# Small-signal gain of the in-pixel source follower

**Conventions.** An n-channel transistor has its gate G on the sense node of a pixel, its drain D on the supply $V_{DD}$, its source S on the output line and its body B, a p-well, on ground. We write $V_{GS}=V_G-V_S$, and likewise for other pairs. The symbols $v$ and $i_d$ denote first-order changes of voltage and drain current. The current $I_D$ counts positive from drain to source. The temperature $T$ is fixed, all signals have settled, and neither gate nor well draws a steady current. The elementary charge is $q>0$, and $U_T=k_BT/q$.

## On "grounded": why the well still counts

**Problem 1.** Let $I_D$ be a differentiable function of $V_{GS}$, $V_{BS}$ and $V_{DS}$. Define the transconductance, body transconductance and output conductance by

$$g_m=\frac{\partial I_D}{\partial V_{GS}},\qquad g_{mb}=\frac{\partial I_D}{\partial V_{BS}},\qquad g_{ds}=\frac{\partial I_D}{\partial V_{DS}},$$

each with the other two voltages fixed. How does the current respond when the source moves?

**Solution.** The source potential enters all three arguments with a minus sign. The chain rule gives

$$i_d=g_mv_g+g_{mb}v_b+g_{ds}v_d-(g_m+g_{mb}+g_{ds})\,v_s. \tag{1}$$

The four coefficients add to zero, because raising all terminals together changes no voltage difference. Raising the source therefore acts like lowering gate, well and drain at once. Grounding the well sets $v_b=0$, but it leaves $v_{bs}=-v_s$, so $g_{mb}$ stays in the response.

## On the denominator and the bound

**Problem 2.** A load draws the current $I_L(V_S)$ from the source to ground, with conductance $g_L=dI_L/dV_S$. Take $g_m>0$ and $g_{mb},g_{ds},g_L\ge 0$. Find the gain $A=v_s/v_g$ and bound it in terms of $n=1+g_{mb}/g_m$.

**Solution.** Current balance at the source requires $i_d=g_Lv_s$. With $v_d=v_b=0$, equation (1) becomes

$$g_mv_g-(g_m+g_{mb}+g_{ds})\,v_s=g_Lv_s,$$

so that

$$\boxed{A=\frac{g_m}{g_m+g_{mb}+g_{ds}+g_L}} \tag{2}$$

Taking $g_m+g_{mb}=ng_m$ out of the denominator separates two losses:

$$A=\frac1n\,\frac1{1+\delta}\le\frac1n,\qquad \delta=\frac{g_{ds}+g_L}{g_m+g_{mb}}. \tag{3}$$

Equality holds when $g_{ds}=g_L=0$. An ideal current sink and a flat output characteristic thus remove $\delta$ and leave the factor $1/n$.

That factor comes from the wiring of the well. With the well tied to the source, $v_b=v_s$, the two terms in $g_{mb}$ cancel in (1), and the gain is $g_m/(g_m+g_{ds}+g_L)$, with the conductances taken at that circuit's own operating point.

## On the capacitive divider under the gate

**Problem 3.** The well has a uniform acceptor density $N_A$ and permittivity $\varepsilon_s$. The oxide has capacitance per area $C_{ox}=\varepsilon_{ox}/t_{ox}$, and the flat-band voltage is $V_{FB}$. For $V_{GB}>V_{FB}$, let $\psi$ be the band bending that the gate would produce with no electrons in the channel. Find $dV_{GB}/d\psi$ in the depletion approximation.

**Solution.** In a depleted layer of width $W$ the field falls linearly from $qN_AW/\varepsilon_s$ to zero, so $\psi=qN_AW^2/(2\varepsilon_s)$. The layer holds a charge per area of magnitude $qN_AW=\sqrt{2q\varepsilon_sN_A\psi}$. Dividing this charge by $C_{ox}$ gives the oxide voltage, and hence

$$V_{GB}=V_{FB}+\psi+\gamma\sqrt\psi,\qquad \gamma=\frac{\sqrt{2q\varepsilon_sN_A}}{C_{ox}}. \tag{4}$$

The positive root of this quadratic in $\sqrt\psi$ is

$$\sqrt\psi=\sqrt{V_{GB}-V_{FB}+\gamma^2/4}-\gamma/2. \tag{5}$$

Differentiating (4) gives

$$m\equiv\frac{dV_{GB}}{d\psi}=1+\frac{\gamma}{2\sqrt\psi}=1+\frac{C_{dep}}{C_{ox}},\qquad C_{dep}=\frac{\varepsilon_s}{W}. \tag{6}$$

The surface follows the gate by the fraction $1/m=C_{ox}/(C_{ox}+C_{dep})$. So far $m$ is a ratio of capacitances and $n$ a ratio of conductances; linking them takes a law for the current.

## On calling $n$ the slope factor

**Problem 4.** Define the pinch-off voltage $V_P=\psi-\phi_0$, with a constant $\phi_0$. For saturation, taken as $V_{DB}>V_P$ with $V_{DS}>0$, adopt the model

$$I_D=I_S\,s^2\,(1+\lambda V_{DS}),\qquad s=\ln\!\left(1+e^{x/2}\right),\qquad x=\frac{V_P-V_{SB}}{U_T}, \tag{7}$$

with constants $I_S>0$ and $\lambda\ge0$. Here $s^2$ tends to $e^x$ for large negative $x$ (weak inversion) and to $x^2/4$ for large positive $x$ (strong inversion). Show that $n=m$, and relate $n$ to the slope of $\ln I_D$ against gate voltage.

**Solution.** Since $ds/dx=(1-e^{-s})/2$, the derivative of the current with respect to $V_P-V_{SB}$ at fixed $V_{DS}$ is

$$G=\frac{I_D}{U_T}\,\frac{1-e^{-s}}{s}. \tag{8}$$

Now use $V_{GB}=V_{GS}-V_{BS}$ and $V_{SB}=-V_{BS}$. A change $v_{gs}$ moves $V_P-V_{SB}$ by $v_{gs}/m$. A change $v_{bs}$ moves it by $-v_{bs}/m$ through $V_P$ and by $+v_{bs}$ through $V_{SB}$. Therefore

$$g_m=\frac Gm,\qquad g_{mb}=G\left(1-\frac1m\right),\qquad g_{ds}=\frac{\lambda I_D}{1+\lambda V_{DS}}. \tag{9}$$

It follows that $g_m+g_{mb}=G$ and $n=1+g_{mb}/g_m=m$, at every current of the model. The gate voltage needed per unit change of $\ln I_D$ is

$$\frac{I_D}{g_m}=nU_T\,\frac{s}{1-e^{-s}},$$

which tends to $nU_T$ as $s\to0$. The same $n$ thus sets the weak-inversion slope and the ceiling of the gain.

## On what the bias can change

**Problem 5.** Within model (7), with the well grounded: (a) how closely can $A$ approach $1/n$ at a given current? (b) What bounds the mean gain when the gate falls from $V_{G1}$ to $V_{G2}$?

**Solution.** (a) By (5) and (6), the gate voltage fixes $n$. At fixed $V_G$, neither the bias current nor $I_S$ moves the ceiling; they act through $\delta=(g_{ds}+g_L)/G$. Because $1-e^{-s}<s$ for $s>0$, equation (8) gives $G<I_D/U_T$. For $g_{ds}+g_L>0$ this sharpens (3) to

$$A<\frac1n\left[1+\frac{U_T\,(g_{ds}+g_L)}{I_D}\right]^{-1}. \tag{10}$$

(b) At each point of the swing, $dV_S/dV_G\le1/n=d\psi/dV_G$. Integration gives $V_{S1}-V_{S2}\le\psi_1-\psi_2$: the output moves no farther than the band bending. Subtracting (4) at the two ends gives

$$V_{G1}-V_{G2}=(\psi_1-\psi_2)\left(1+\frac{\gamma}{\sqrt{\psi_1}+\sqrt{\psi_2}}\right),$$

and so the mean gain obeys

$$\bar A=\frac{V_{S1}-V_{S2}}{V_{G1}-V_{G2}}\le\left(1+\frac{\gamma}{\sqrt{\psi_1}+\sqrt{\psi_2}}\right)^{-1}. \tag{11}$$

A falling gate lowers $\psi$ and raises $n$. Even with $\delta=0$, the transfer curve is therefore bent, with less gain at lower gate voltage.

## On the step from gain to conversion gain

**Problem 6.** Represent the floating sense node by a constant capacitance $C_0$ to fixed potentials and a constant capacitance $C_{gs}$ to the source. Find the output step $K$ per collected electron, counted positive.

**Solution.** One electron changes the charge of the node by

$$-q=C_0v_g+C_{gs}(v_g-v_s).$$

Inserting $v_s=Av_g$ gives

$$K=-v_s=\frac{qA}{C_0+(1-A)\,C_{gs}}\le\frac{q}{nC_0+(n-1)\,C_{gs}}. \tag{12}$$

The gain enters twice: it scales the signal, and it sets the fraction $1-A$ of $C_{gs}$ that loads the node. Both effects make $K$ increase with $A$, so the inequality follows by setting $A=1/n$.

## The follower at 3.3 V and 5 µA

**Problem 7.** An n-channel follower in a grounded p-well runs from $V_{DD}$ = 3.3 V at $I_0$ = 5 µA. Its load is linear, $I_L=I_0+g_L(V_S-V_{S0})$, where $V_{S0}$ is the output at the operating point. All values in the following table are assumed parameters of a model pixel, and the results belong to that model.

| Assumed parameter | Value |
|---|---|
| Temperature $T$ | 300 K |
| Gate voltage $V_G$ after reset | 2.6 V |
| Acceptor density $N_A$ | 2 × 10¹⁷ cm⁻³ |
| Oxide thickness $t_{ox}$ | 7 nm |
| Relative permittivities of well and oxide | 12 and 4 |
| Flat-band voltage $V_{FB}$ | −0.9 V |
| Offset $\phi_0$ | 0.9 V |
| Current scale $I_S$ | 0.5 µA |
| Output coefficient $\lambda$ | 0.05 V⁻¹ |
| Load conductance $g_L$ | 0.1 µS |
| Capacitances $C_0$ and $C_{gs}$ | 1.5 fF and 0.5 fF |

Find the gain, its bounds, the mean gain for a gate drop of 1 V, and the conversion gain.

**Solution.** *The ceiling.* Equations (4) and (5) give $\gamma$ = 0.516 $\mathrm{V}^{1/2}$ and $\psi$ = 2.66 V. From (6), $n$ = 1.158, so the gain cannot exceed $1/n$ = 0.8635.

*The operating point.* The pinch-off voltage is $V_P$ = 1.76 V. It lies below $V_{DD}$, as the saturation premise requires. Solving (7) numerically for $I_D=I_0$ gives $V_{S0}$ = 1.60 V, with $V_{DS}$ = 1.70 V and $s$ = 3.04.

*The gain.* Equations (8) and (9) supply the terms of the denominator:

| Term | Value in µS |
|---|---|
| $g_m$ | 52.36 |
| $g_{mb}$ | 8.28 |
| $g_{ds}$ | 0.23 |
| $g_L$ | 0.10 |
| Sum | 60.97 |

Equation (2) then gives $A$ = **0.8588**, with $\delta$ = 0.00545. This lies below the sharper bound (10), which is 0.8620. As a check, solving the nonlinear balance $I_D=I_L$ at gate voltages 1 mV above and below the operating point gives a difference quotient of 0.8588.

*The shortfall from unity.* In $1-A=(g_{mb}+g_{ds}+g_L)/(g_m+g_{mb}+g_{ds}+g_L)$, the well supplies 96.2 % of the numerator. Omitting $g_{mb}$ from (2), with the other conductances unchanged, would give a gain of 0.994.

*The swing.* After the gate drop, $n$ has risen to 1.192, and the current balance puts the output at 0.757 V. The mean gain is 0.8477, below the bound 0.8522 from (11).

*The conversion gain.* Equation (12) gives $K$ = 87.6 µV per electron at the operating point. Removing $g_{ds}$ and $g_L$ altogether would raise it to 88.2 µV per electron, the limit that the grounded well sets for these capacitances.

A broad maximum just below the ceiling $1/n$ = 0.8635 appears when the gain is plotted against the bias current $I_0$, with $V_G$ = 2.6 V, $g_L$ = 0.1 µS and the other assumed parameters fixed. At low current $G$ shrinks while $g_L$ stays, so $A$ falls together with the bound (10). At high current the channel is in strong inversion, where $g_{ds}$ grows faster than $G$, and $A$ drops away from that bound.

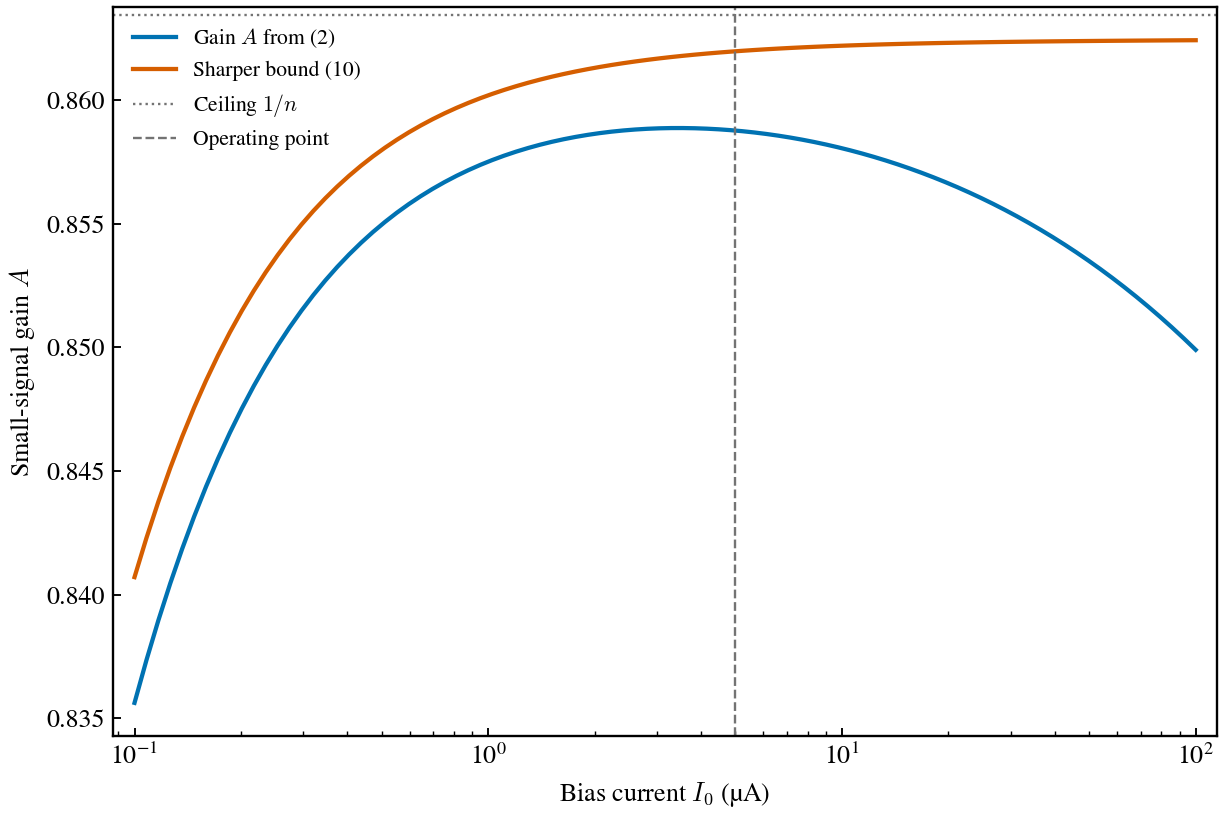

